# Threshold, slope efficiency and optimum output coupling

**Lecturer:** Take a laser crystal of length $l$ between two mirrors, so that light crosses the crystal twice per round trip. I use these premises:

1. In the crystal, the laser mode and the pumped region share one cross-section $A$, and both are uniform across it.
2. The medium is a homogeneous four-level system with an empty lower laser level. The upper level has population density $N$, lifetime $\tau$ and stimulated-emission cross-section $\sigma$ at the laser frequency $\nu_L$.
3. A fixed fraction $\eta$ of the incident pump photons, of frequency $\nu_p$, each puts one ion into the upper level.
4. The output coupler transmits a fraction $T$ of the power that strikes it. All other losses together remove a fraction $L_i$ per round trip.
5. The laser runs in steady state.

The intensities of the two travelling waves are $I_+$ and $I_-$. With $R(z)$ the pump rate per volume, the upper level obeys

$$\frac{dN}{dt}=R-\frac{N}{\tau}-\frac{\sigma N}{h\nu_L}\,(I_++I_-). \tag{1}$$

**Student:** Why the plain sum? Two counter-propagating waves interfere, so shouldn't the ions at the nodes see no light?

**Lecturer:** For equal polarisation and frequency, the local intensity is $I_++I_-+2\sqrt{I_+I_-}\cos(2kz+\varphi)$, with $k$ the wavenumber in the crystal and $\varphi$ a constant phase. The cosine averages to zero over half a wavelength and leaves the sum. That the population responds to this average is a sixth premise, and equation (1) contains it.

Setting $dN/dt=0$ gives

$$N=\frac{R\tau}{1+(I_++I_-)/I_s},\qquad I_s=\frac{h\nu_L}{\sigma\tau}.$$

The gain coefficient is $g=\sigma N$. Without laser light it is $\sigma R\tau$, and I call the mean of this over the crystal length $g_0$. The unsaturated round-trip gain is then

$$G_0=2g_0l=2\sigma\tau\int_0^l R\,dz. \tag{2}$$

The last premise is that $G_0$, $T$ and $L_i$ are all small compared with 1. I keep the leading order in them.

## The steady state

**Student:** How does the cavity choose its intensity?

**Lecturer:** The light must reproduce itself after one round trip. Each pass multiplies the power by $\exp\left(\int_0^l g\,dz\right)$, so

$$(1-T)(1-L_i)\,\exp\left(2\int_0^l g\,dz\right)=1. \tag{3}$$

Taking the logarithm and expanding,

$$2\int_0^l g\,dz=-\ln(1-T)-\ln(1-L_i)=T+L_i+\dots, \tag{4}$$

where the dots stand for terms of second order.

**Student:** But $g$ depends on $I_++I_-$, and both waves grow on their way through the crystal. Don't you need their profiles first?

**Lecturer:** Follow the light around the loop. Between any two points, its power can fall at most by the full loss factor $(1-T)(1-L_i)$, because $g\ge 0$. It can rise at most by the full gain factor, which by (3) is the inverse of that loss factor. Every value of $I_+$ and $I_-$ in the crystal therefore equals a common value $I$ up to a relative deviation of order $T+L_i$. At leading order I set $I_+=I_-=I$.

**Student:** The pump is absorbed along the crystal, so $R$ depends on $z$. Does a uniform $I$ help there?

**Lecturer:** Yes. The saturation denominator $1+2I/I_s$ no longer depends on $z$ and comes out of the integral:

$$2\int_0^l g\,dz=\frac{2\sigma\tau\int_0^l R\,dz}{1+2I/I_s}=\frac{G_0}{1+2I/I_s}.$$

The pump profile enters through its integral. Equating this to $T+L_i$ and solving for $I$,

$$I=\frac{I_s}{2}\left[\frac{G_0}{L_i+T}-1\right]. \tag{5}$$

The factor $1/2$ arises because two waves, each of intensity $I$, saturate the same ions.

The one-way power is $AI$, and the coupler transmits the fraction $T$ of it:

$$P_{\text{out}}=\frac{AI_s}{2}\,T\left[\frac{G_0}{L_i+T}-1\right]. \tag{6}$$

## Threshold

**Student:** Zero intensity also reproduces itself after a round trip. Why should the laser pick (5) instead?

**Lecturer:** Test the dark state with a weak seed from spontaneous emission. The seed meets the unsaturated gain, so one round trip multiplies it by

$$(1-T)(1-L_i)\,e^{G_0}=1+G_0-T-L_i+\dots$$

For $G_0>L_i+T$ the seed grows and the dark state is unstable. For $G_0<L_i+T$ the seed decays, and (5) would give a negative intensity, so the output is zero. The threshold is

$$G_0=L_i+T. \tag{7}$$

Equation (6) holds from this point upwards.

**Student:** I set a pump power in the laboratory, not a $G_0$.

**Lecturer:** Then count pump photons. A pump power $P_p$ delivers $P_p/(h\nu_p)$ photons per second, and the fraction $\eta$ of them excites ions:

$$A\int_0^l R\,dz=\frac{\eta P_p}{h\nu_p}.$$

Inserting this in (2) gives

$$G_0=\frac{2\sigma\tau\,\eta P_p}{h\nu_p A}. \tag{8}$$

The unsaturated gain is proportional to the pump power, and (7) becomes

$$P_{\text{th}}=(L_i+T)\,\frac{h\nu_p A}{2\eta\sigma\tau}. \tag{9}$$

## Slope efficiency

**Lecturer:** From (8) and the definition of $I_s$,

$$\frac{AI_s}{2}\,G_0=\frac{A}{2}\,\frac{h\nu_L}{\sigma\tau}\,\frac{2\sigma\tau\,\eta P_p}{h\nu_pA}=\eta\,\frac{\nu_L}{\nu_p}\,P_p. \tag{10}$$

By (8) and (9), $(L_i+T)/G_0=P_{\text{th}}/P_p$. Equation (6) therefore takes the form

$$P_{\text{out}}=\eta_s\,(P_p-P_{\text{th}}),\qquad \eta_s=\eta\,\frac{\nu_L}{\nu_p}\,\frac{T}{L_i+T}. \tag{11}$$

The slope efficiency is $\eta_s$. In vacuum wavelengths, $\nu_L/\nu_p=\lambda_p/\lambda_L$.

**Student:** The slope contains neither $\sigma$ nor $\tau$ nor $A$. Shouldn't a medium with a larger cross-section convert the pump better?

**Lecturer:** Let me derive the slope again by counting ions. Above threshold, (4) fixes the saturated gain, and with it the number of excited ions:

$$A\int_0^l N\,dz=\frac{A(L_i+T)}{2\sigma}.$$

These ions decay without stimulated emission at the fixed rate $A(L_i+T)/(2\sigma\tau)$. The remaining excitations produce laser photons, so the generated laser power is

$$P_{\text{gen}}=h\nu_L\left[\frac{\eta P_p}{h\nu_p}-\frac{A(L_i+T)}{2\sigma\tau}\right].$$

Of this power the fraction $T/(L_i+T)$ leaves through the coupler, which reproduces (11). The quantities $\sigma$, $\tau$ and $A$ sit in the subtracted constant. They set the threshold and cancel from the slope.

## Optimum coupling

**Student:** The slope rises with $T$. Why not make $T$ as large as possible?

**Lecturer:** Because $P_{\text{th}}$ rises with $T$ too. At fixed pump power, write $x=L_i+T$. The factor that depends on $T$ in (6) is

$$(x-L_i)\left(\frac{G_0}{x}-1\right)=G_0+L_i-x-\frac{G_0L_i}{x}.$$

Completing the square turns this into

$$\left(\sqrt{G_0}-\sqrt{L_i}\right)^2-\left(\sqrt{x}-\sqrt{\frac{G_0L_i}{x}}\right)^2. \tag{12}$$

**Student:** Couldn't I simply set the derivative to zero?

**Lecturer:** You could. It gives $G_0L_i/(L_i+T)^2=1$, the same condition. The square shows in addition that the stationary point is the global maximum of (6): the subtracted term is never negative, and it vanishes at the single positive value $x=\sqrt{G_0L_i}$. Hence

$$T_{\text{opt}}=\sqrt{G_0L_i}-L_i, \tag{13}$$

$$P_{\max}=\frac{AI_s}{2}\left(\sqrt{G_0}-\sqrt{L_i}\right)^2. \tag{14}$$

For $G_0>L_i>0$, $T_{\text{opt}}$ is positive. Since $\sqrt{G_0L_i}<G_0$, the laser is then above threshold, as (6) requires.

**Student:** Let $L_i$ go to zero. Then (13) says $T_{\text{opt}}=0$. How can the greatest output come through a closed mirror?

**Lecturer:** It doesn't. With $L_i=0$ and $T>0$, (6) reads $P_{\text{out}}=(AI_s/2)(G_0-T)$. The output approaches $AI_sG_0/2$ as $T\to0$, while the intensity (5) grows without bound. The limit is approached and not attained. That is why (13) needs $L_i>0$ to name an actual optimum.

**Student:** And how far above threshold does the optimised laser run?

**Lecturer:** Put $L_i+T_{\text{opt}}=\sqrt{G_0L_i}$ into the ratio of (8) and (9):

$$\frac{P_p}{P_{\text{th}}}=\frac{G_0}{L_i+T_{\text{opt}}}=\sqrt{\frac{G_0}{L_i}}.$$

With (10), the maximum output can also be written

$$P_{\max}=\eta\,\frac{\nu_L}{\nu_p}\,P_p\left(1-\sqrt{\frac{L_i}{G_0}}\right)^2.$$

One factor $1-\sqrt{L_i/G_0}$ is the fraction of generated light that leaves through the coupler. The other is the fraction of the pump power that lies above threshold.

## A check without the uniform intensity

**Student:** I'm still uneasy about setting $I_+=I_-$. Can you solve the problem without it?

**Lecturer:** Yes, if all of $L_i$ sits at the back mirror, $z=0$, and the coupler is at $z=l$. The waves obey $dI_+/dz=gI_+$ and $dI_-/dz=-gI_-$, so their product is constant. Let $i=I_+/I_s$ and $q=I_+I_-/I_s^2$. With the local unsaturated gain $\sigma\tau R(z)$,

$$\left(\frac1i+1+\frac{q}{i^2}\right)di=\sigma\tau R\,dz.$$

Integrating from $i_1$ at the back mirror to $i_2$ at the coupler,

$$\ln\frac{i_2}{i_1}+i_2-i_1+\frac{q}{i_1}-\frac{q}{i_2}=\frac{G_0}{2}.$$

Let $r_1=1-L_i$ and $r_2=1-T$. Reflection at the coupler gives $q=r_2i_2^2$, and reflection at the back mirror gives $q=i_1^2/r_1$. Hence $i_1=i_2\sqrt{r_1r_2}$, and

$$i_2=\frac{G_0+\ln(r_1r_2)}{2\left[T+L_i\sqrt{r_2/r_1}\right]},\qquad P_{\text{out}}=TAI_s\,i_2. \tag{15}$$

At leading order the numerator is $G_0-L_i-T$ and the bracket is $L_i+T$. That returns (6), including its factor $1/2$.

## Numbers for a 5 W pump

**Student:** Then give me numbers for a continuous-wave Ti:sapphire laser pumped with 5 W.

**Lecturer:** I take a model laser of that kind. Apart from the pump power, every input is an assumed parameter, so the results belong to the model:

- pump and laser vacuum wavelengths $\lambda_p=$ 530 nm and $\lambda_L=$ 800 nm
- cross-section $\sigma=$ 3 × 10⁻¹⁹ cm² and lifetime $\tau=$ 3 × 10⁻⁶ s
- excitation fraction $\eta=$ 0.8
- mode area $A=$ 0.01 mm² and internal loss $L_i=$ 0.02

The saturation intensity is $I_s=$ 2.76 × 10⁵ W/cm², so $AI_s/2=$ 13.8 W. Equation (8) gives $G_0=$ 0.192, and (13) gives $T_{\text{opt}}=$ 0.0420.

**Student:** Show me that a neighbouring coupler does worse.

**Lecturer:** Equations (9) and (11) give, at the same pump power:

| Coupler | $T$ | $P_{\text{th}}$ (W) | $\eta_s$ | $P_{\text{out}}$ (W) |
|---|---|---|---|---|
| half the optimum | 0.0210 | 1.07 | 0.271 | 1.07 |
| optimum | 0.0420 | 1.61 | 0.359 | 1.22 |
| twice the optimum | 0.0840 | 2.71 | 0.428 | 0.982 |

Down the table, both the threshold and the slope rise, and the output peaks in the middle row. Equation (14) gives the same maximum, 1.22 W.

Completing the square in (12) showed that, at fixed pump power, the output has a single maximum in $T$. The plot shows this for the model laser, with the output (6) against $T$ at $P_p=$ 5 W and $L_i=$ 0.02. The output climbs steeply from zero at a closed mirror, peaks at the marked $T_{\text{opt}}$, and falls more gently on the side of larger $T$.

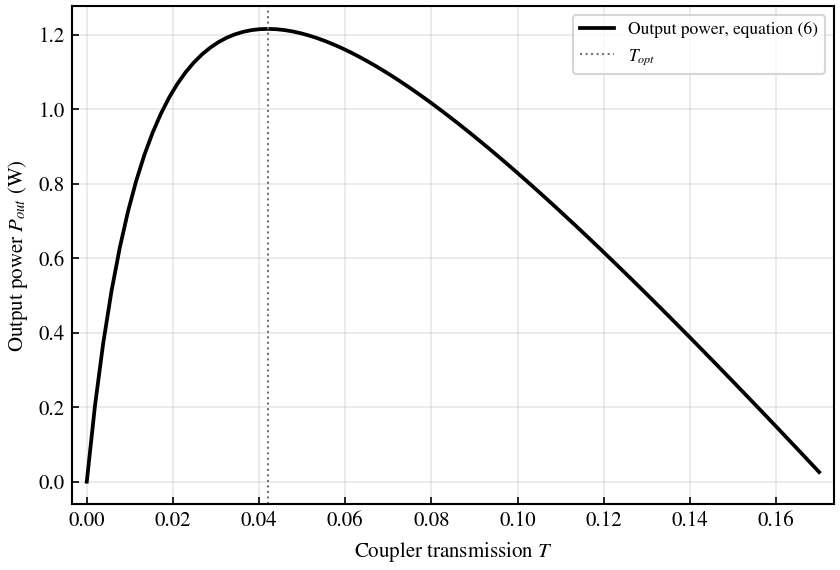

**Student:** And your leading-order treatment, at this gain?

**Lecturer:** With the internal loss at the back mirror, (15) gives 1.21 W at the same $T_{\text{opt}}$. That is 0.49 percent below the leading-order value. At 5 W of pump, the model laser therefore delivers 1.2 W through a coupler that transmits 4.2 percent.